# Knock-on displacement of silicon atoms by beam electrons

**Conventions.** $E$ is the kinetic energy of the incoming electron, $m$ its rest mass, $p$ its momentum, $v=\beta c$ its speed and $W=E+mc^2$ its total energy. The struck nucleus has mass $M$, is free during the collision and starts at rest. It leaves with kinetic energy $T$ and momentum $P$. The electron is deflected by the angle $\theta$ and the nucleus recoils at the angle $\varphi$, both measured from the beam direction in the laboratory. Collisions are elastic: neither partner is excited and no radiation is emitted. Formulas are in SI units, and $e>0$ is the elementary charge.

## Problem 1. Momentum and speed of the electron

Express $p$ and $\beta$ through the kinetic energy $E$.

**Solution.** The relativistic energy law is $W^2=p^2c^2+m^2c^4$. Inserting $W=E+mc^2$ gives

$$p^2c^2=(E+mc^2)^2-m^2c^4=E(E+2mc^2).$$

The speed follows from $v=dE/dp=pc^2/W$:

$$\beta=\frac{pc}{E+mc^2}.$$

For $E=$ 200 keV this gives $pc=$ 494 keV and $\beta=$ 0.695.

## Problem 2. Recoil energy from the conservation laws

Find $T$ as a function of the recoil angle $\varphi$, and its largest value.

**Solution.** After the collision the electron has total energy $W-T$ and momentum $\mathbf p-\mathbf P$. Its energy law reads

$$(W-T)^2-m^2c^4=p^2c^2-2pPc^2\cos\varphi+P^2c^2.$$

The nucleus obeys $P^2c^2=T^2+2Mc^2T$. Insert this and cancel $W^2-m^2c^4=p^2c^2$ and $T^2$ on both sides:

$$T\,(W+Mc^2)=pPc^2\cos\varphi .$$

For $T>0$ the left side is positive, so $\cos\varphi>0$: the nucleus recoils into the forward hemisphere. Square the equation, replace $P^2c^2$ once more and divide by $T$:

$$T(\varphi)=\frac{2Mc^2\,p^2c^2\cos^2\varphi}{(W+Mc^2)^2-p^2c^2\cos^2\varphi}.$$

As $\cos^2\varphi$ grows, the numerator grows and the denominator shrinks. The largest transfer therefore belongs to $\varphi=0$, the head-on collision:

$$T_{\rm head}=\frac{2Mc^2\,p^2c^2}{M^2c^4+m^2c^4+2Mc^2W}.$$

## Problem 3. The heavy nucleus and the scattering angle

Take the leading order in $1/M$ at fixed $p$. Find $T(\theta)$, and the relative error of the leading order for a head-on collision with a silicon atom of mass 28.09 amu at 200 keV.

**Solution.** In the denominator of $T_{\rm head}$ the term $M^2c^4$ dominates as $M\to\infty$. With Problem 1,

$$T_{\max}=\frac{2p^2}{M}=\frac{2E(E+2mc^2)}{Mc^2}.$$

The transfer thus vanishes as $1/M$, and the final electron momentum $p'$ tends to $p$. Momentum conservation then gives

$$P^2=p^2+p'^2-2pp'\cos\theta\;\to\;2p^2(1-\cos\theta)=4p^2\sin^2\frac\theta2 .$$

The nuclear energy law is $T=P^2/(2M)-T^2/(2Mc^2)$. Its last term is of order $1/M^3$ and drops out. Hence

$$T(\theta)=T_{\max}\sin^2\frac\theta2 .$$

The same limit of Problem 2 gives $T=T_{\max}\cos^2\varphi$, so that $\varphi=(\pi-\theta)/2$. A backscattered electron, $\theta=\pi$, drives the nucleus straight along the beam.

The relative error follows from the ratio

$$\frac{T_{\rm head}}{T_{\max}}=\frac{1}{1+2W/(Mc^2)+m^2/M^2}.$$

For the stated collision, $T_{\rm head}$ lies below $T_{\max}$ by the fraction 5.4 × 10⁻⁵. The leading order in $1/M$ is used from here on.

## Problem 4. Threshold beam energy

Let an atom leave its site if, and only if, $T\ge T_d$, whatever the direction of recoil. Find the smallest beam energy $E_d$ that can displace it. Compare it with the nonrelativistic result, and find how $E_d$ responds to a change of $T_d$.

**Solution.** $T_{\max}$ increases with $E$, so the threshold satisfies $T_{\max}(E_d)=T_d$, or

$$E_d^2+2mc^2E_d-\tfrac12Mc^2T_d=0 .$$

The positive root is

$$E_d=mc^2\left[\sqrt{1+\frac{MT_d}{2m^2c^2}}-1\right].$$

Displacement with nonzero cross section requires $E>E_d$: at $E=E_d$ the single angle $\theta=\pi$ qualifies.

Set $\xi=MT_d/(4m^2c^2)$. Then $E_d=mc^2(\sqrt{1+2\xi}-1)$, which tends to

$$mc^2\xi=\frac{MT_d}{4m}$$

for $\xi\to0$. This is the nonrelativistic threshold. Since $(1+\xi)^2>1+2\xi$, the relativistic threshold lies below it for every $T_d>0$. The reason is the momentum: at equal kinetic energy, $p^2=2mE\,[1+E/(2mc^2)]$ exceeds the nonrelativistic $2mE$.

Differentiating the quadratic equation gives the response

$$\frac{dE_d}{dT_d}=\frac{Mc^2}{4(E_d+mc^2)} .$$

## Problem 5. Scattering by the Coulomb field

Treat the nucleus as a fixed point charge $Ze$ without screening. Find the differential cross section in first Born approximation, leaving the spin factor $F$ open.

**Solution.** Use plane waves in unit volume with spinors normalised to $u^\dagger u=1$. Fermi's golden rule gives the transition rate into $d\Omega$. Because $dp/dE=1/v$, the density of final states is $p^2\,d\Omega/[(2\pi\hbar)^3v]$, and the incident flux is $v$. Dividing rate by flux,

$$\frac{d\sigma}{d\Omega}=\left(\frac{p}{2\pi\hbar^2v}\right)^2|\tilde V(q)|^2\,F,\qquad q=\frac{2p}{\hbar}\sin\frac\theta2 .$$

Here $F$ is $|u'^\dagger u|^2$, averaged over initial and summed over final spins.

For the Fourier transform, multiply the Coulomb potential by $e^{-\lambda r}$ and let $\lambda\to0$ at the end:

$$\int\frac{e^{-\lambda r}}{r}e^{-i\mathbf q\cdot\mathbf r}d^3r=\frac{4\pi}{q}\int_0^\infty e^{-\lambda r}\sin(qr)\,dr=\frac{4\pi}{q^2+\lambda^2}.$$

So $|\tilde V(q)|=Ze^2/(\varepsilon_0q^2)$. Insert $q$ and use $e^2/(4\pi\varepsilon_0)=\alpha\hbar c$, with $\alpha$ the fine-structure constant:

$$\frac{d\sigma}{d\Omega}=\frac{a^2}{\sin^4(\theta/2)}\,F,\qquad a=\frac{Z\alpha\hbar c}{2pv}.$$

## Problem 6. The spin factor

Compute $F$ for an unpolarised beam, then add the next order in $Z\alpha$.

**Solution.** A positive-energy Dirac spinor with momentum along the unit vector $\mathbf n$ is

$$u=\frac{1}{\sqrt{1+\kappa^2}}\begin{pmatrix}\chi\\ \kappa\,(\boldsymbol\sigma\cdot\mathbf n)\chi\end{pmatrix},\qquad \kappa=\frac{pc}{W+mc^2},$$

where $\chi$ is a normalised two-component spinor. For the outgoing direction $\mathbf n'$,

$$u'^\dagger u=\frac{\chi'^\dagger\left[1+\kappa^2(\boldsymbol\sigma\cdot\mathbf n')(\boldsymbol\sigma\cdot\mathbf n)\right]\chi}{1+\kappa^2}.$$

The product of Pauli matrices is $\cos\theta+i\boldsymbol\sigma\cdot(\mathbf n'\times\mathbf n)$. The spin sum and average equal half the trace of the bracket times its adjoint, so

$$F=\frac{(1+\kappa^2\cos\theta)^2+\kappa^4\sin^2\theta}{(1+\kappa^2)^2}
=1-\frac{4\kappa^2}{(1+\kappa^2)^2}\sin^2\frac\theta2 .$$

From $(W+mc^2)^2+p^2c^2=2W(W+mc^2)$ follows $2\kappa/(1+\kappa^2)=pc/W=\beta$. Therefore

$$F=1-\beta^2\sin^2\frac\theta2 .$$

This factor reduces backscattering, the very events that transfer most energy. At $\theta=\pi$ it equals $1-\beta^2$.

The McKinley–Feshbach formula adds the next order in $Z\alpha$ for electrons in the attractive field of an unscreened point nucleus. With $x=\sin(\theta/2)$,

$$F=1-\beta^2x^2+\pi Z\alpha\beta\,x(1-x).$$

The added term vanishes at $x=1$, so the value for exact backscattering stays $1-\beta^2$. This form of $F$ is used below.

## Problem 7. Displacement cross section

Integrate over all collisions with $T\ge T_d$, for $E>E_d$. Find the behaviour just above threshold.

**Solution.** Put $y=\sin^2(\theta/2)=T/T_{\max}$. Since $dy=\tfrac12\sin\theta\,d\theta$, the solid angle is $d\Omega=2\pi\sin\theta\,d\theta=4\pi\,dy$. Displacing collisions have $T_d/T_{\max}\le y\le1$, which means scattering angles from

$$\theta_d=2\arcsin\sqrt{T_d/T_{\max}}$$

up to $\pi$. The cross section is

$$\sigma_d=4\pi a^2\int_{T_d/T_{\max}}^1\frac{dy}{y^2}\left[1-\beta^2y+\pi Z\alpha\beta\,(\sqrt y-y)\right].$$

With $r=T_{\max}/T_d$ the three elementary integrals are

$$\int\frac{dy}{y^2}=r-1,\qquad\int\frac{dy}{y}=\ln r,\qquad\int\frac{dy}{y^{3/2}}=2(\sqrt r-1).$$

Collecting them,

$$\sigma_d=4\pi a^2\left\{r-1-\beta^2\ln r+\pi Z\alpha\beta\left[2(\sqrt r-1)-\ln r\right]\right\}.$$

Just above threshold write $r=1+\epsilon$. Then $\ln r=\epsilon-\epsilon^2/2+\dots$ and $2(\sqrt r-1)=\epsilon-\epsilon^2/4+\dots$. The last square bracket starts with $\epsilon^2/4$, and the leading term is

$$\sigma_d\simeq4\pi a^2(1-\beta^2)(r-1).$$

The cross section rises linearly from zero. Its slope contains the backscattering factor of Problem 6, because at threshold the admitted angles shrink to $\theta=\pi$.

## Problem 8. Characteristic dose

A uniform beam delivers the fluence $\Phi$, the number of electrons per unit area. Let the collisions be independent, let every electron reach the atoms with the same energy and direction, and let no displaced atom return. Find the fraction of atoms still on their sites, and the characteristic dose.

**Solution.** An additional fluence $d\Phi$ displaces the fraction $\sigma_d\,d\Phi$ of the $N$ atoms still in place:

$$\frac{dN}{d\Phi}=-\sigma_dN,\qquad N=N_0e^{-\sigma_d\Phi}.$$

The mean fluence that an atom survives is

$$\int_0^\infty\Phi\,\sigma_de^{-\sigma_d\Phi}\,d\Phi=\frac1{\sigma_d}=\Phi_c .$$

This is the characteristic dose expressed as a fluence. Expressed as charge per unit area it is

$$D_c=\frac{e}{\sigma_d}.$$

At $\Phi=\Phi_c$ the displaced fraction is $1-e^{-1}$ with $e$ here the base of natural logarithms, or 0.632. A current density $J$ delivers $D_c$ in the time $t_c=D_c/J$.

## Problem 9. Bulk silicon at 200 keV

Apply the results to a model silicon crystal with $Z=$ 14, $M=$ 28.09 amu and an assumed bulk displacement energy $T_d=$ 15 eV.

1. Can the beam displace atoms?
2. Which electrons and which recoils take part?
3. What are $\sigma_d$ and the characteristic dose?
4. What fraction is displaced in 2 s at $J=$ 1000 A/cm²?
5. How do the answers change with the assumed $T_d$?
6. Does a beam of 80 keV displace atoms?

**Solution.**

**1. Threshold.** Problem 3 gives $T_{\max}=$ 18.7 eV, above $T_d$. Problem 4 gives $E_d=$ 165 keV, below the beam energy. Both comparisons say the same: displacement is possible. The nonrelativistic threshold would be 192 keV.

**2. Angles.** The electron must be deflected by at least $\theta_d=$ 127°, so displacement comes from backscattering. By $\varphi=(\pi-\theta)/2$, the displaced atoms start inside a forward cone of half-angle 26.4° about the beam direction.

**3. Cross section and dose.** The inputs to Problem 7 are

- $r=$ 1.25,
- $\beta^2=$ 0.483,
- $\pi Z\alpha\beta=$ 0.223,
- $4\pi a^2=$ 1.08 × 10⁻⁸ nm².

The three parts of the curly bracket are

- $r-1=$ 0.245,
- $-\beta^2\ln r=$ −0.106,
- the second-order term, 0.00279.

Their sum is 0.142, and

$\sigma_d=$ 1.54 × 10⁻⁹ nm².

The linear threshold law gives 1.37 × 10⁻⁹ nm² instead. The characteristic fluence is $\Phi_c=$ 6.51 × 10⁸ electrons per nm², and the corresponding charge dose is $D_c=$ 1.04 × 10⁴ C/cm².

**4. Exposure.** The characteristic time is $t_c=$ 10.4 s. The displaced fraction after the stated exposure is

$1-\exp(-\sigma_dJt/e)=$ 0.174.

**5. Dependence on the assumed displacement energy.** The slope from Problem 4 is $dE_d/dT_d=$ 9.67 keV per eV at the chosen $T_d$. Repeating the calculation for two neighbouring assumed values gives:

| assumed $T_d$ (eV) | $E_d$ (keV) | $\sigma_d$ (nm²) | $D_c$ (C/cm²) |
|---|---|---|---|
| 13 | 146 | 2.91 × 10⁻⁹ | 5500 |
| 15 | 165 | 1.54 × 10⁻⁹ | 1.04 × 10⁴ |
| 17 | 184 | 5.81 × 10⁻¹⁰ | 2.76 × 10⁴ |

Between the first and last rows $T_d$ grows by the factor 1.31, while the characteristic dose grows by the factor 5.01. The dose reacts more strongly because $\sigma_d$ goes to zero as $T_d$ approaches $T_{\max}$. For an assumed $T_d$ above $T_{\max}$ the model gives no displacement at this beam energy.

The cross section is zero up to the threshold $E_d$ and then rises with beam energy; a larger assumed $T_d$ shifts the onset to higher energy and leaves a smaller $\sigma_d$ at the marked 200 keV. The curves show $\sigma_d$ from Problem 7 against $E$ for $T_d=$ 13, 15 and 17 eV, with $Z=$ 14 and $M=$ 28.09 amu held fixed.

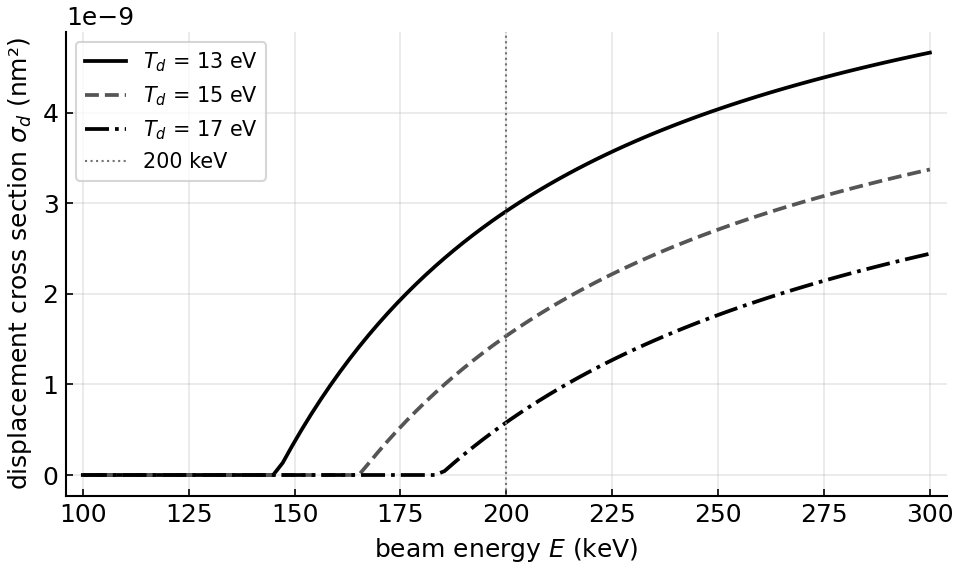

**6. Lower beam energy.** At 80 keV the largest transfer is 6.74 eV. This lies below all three assumed displacement energies, so $\sigma_d=0$ and no finite dose displaces an atom by a single elastic collision with a nucleus at rest.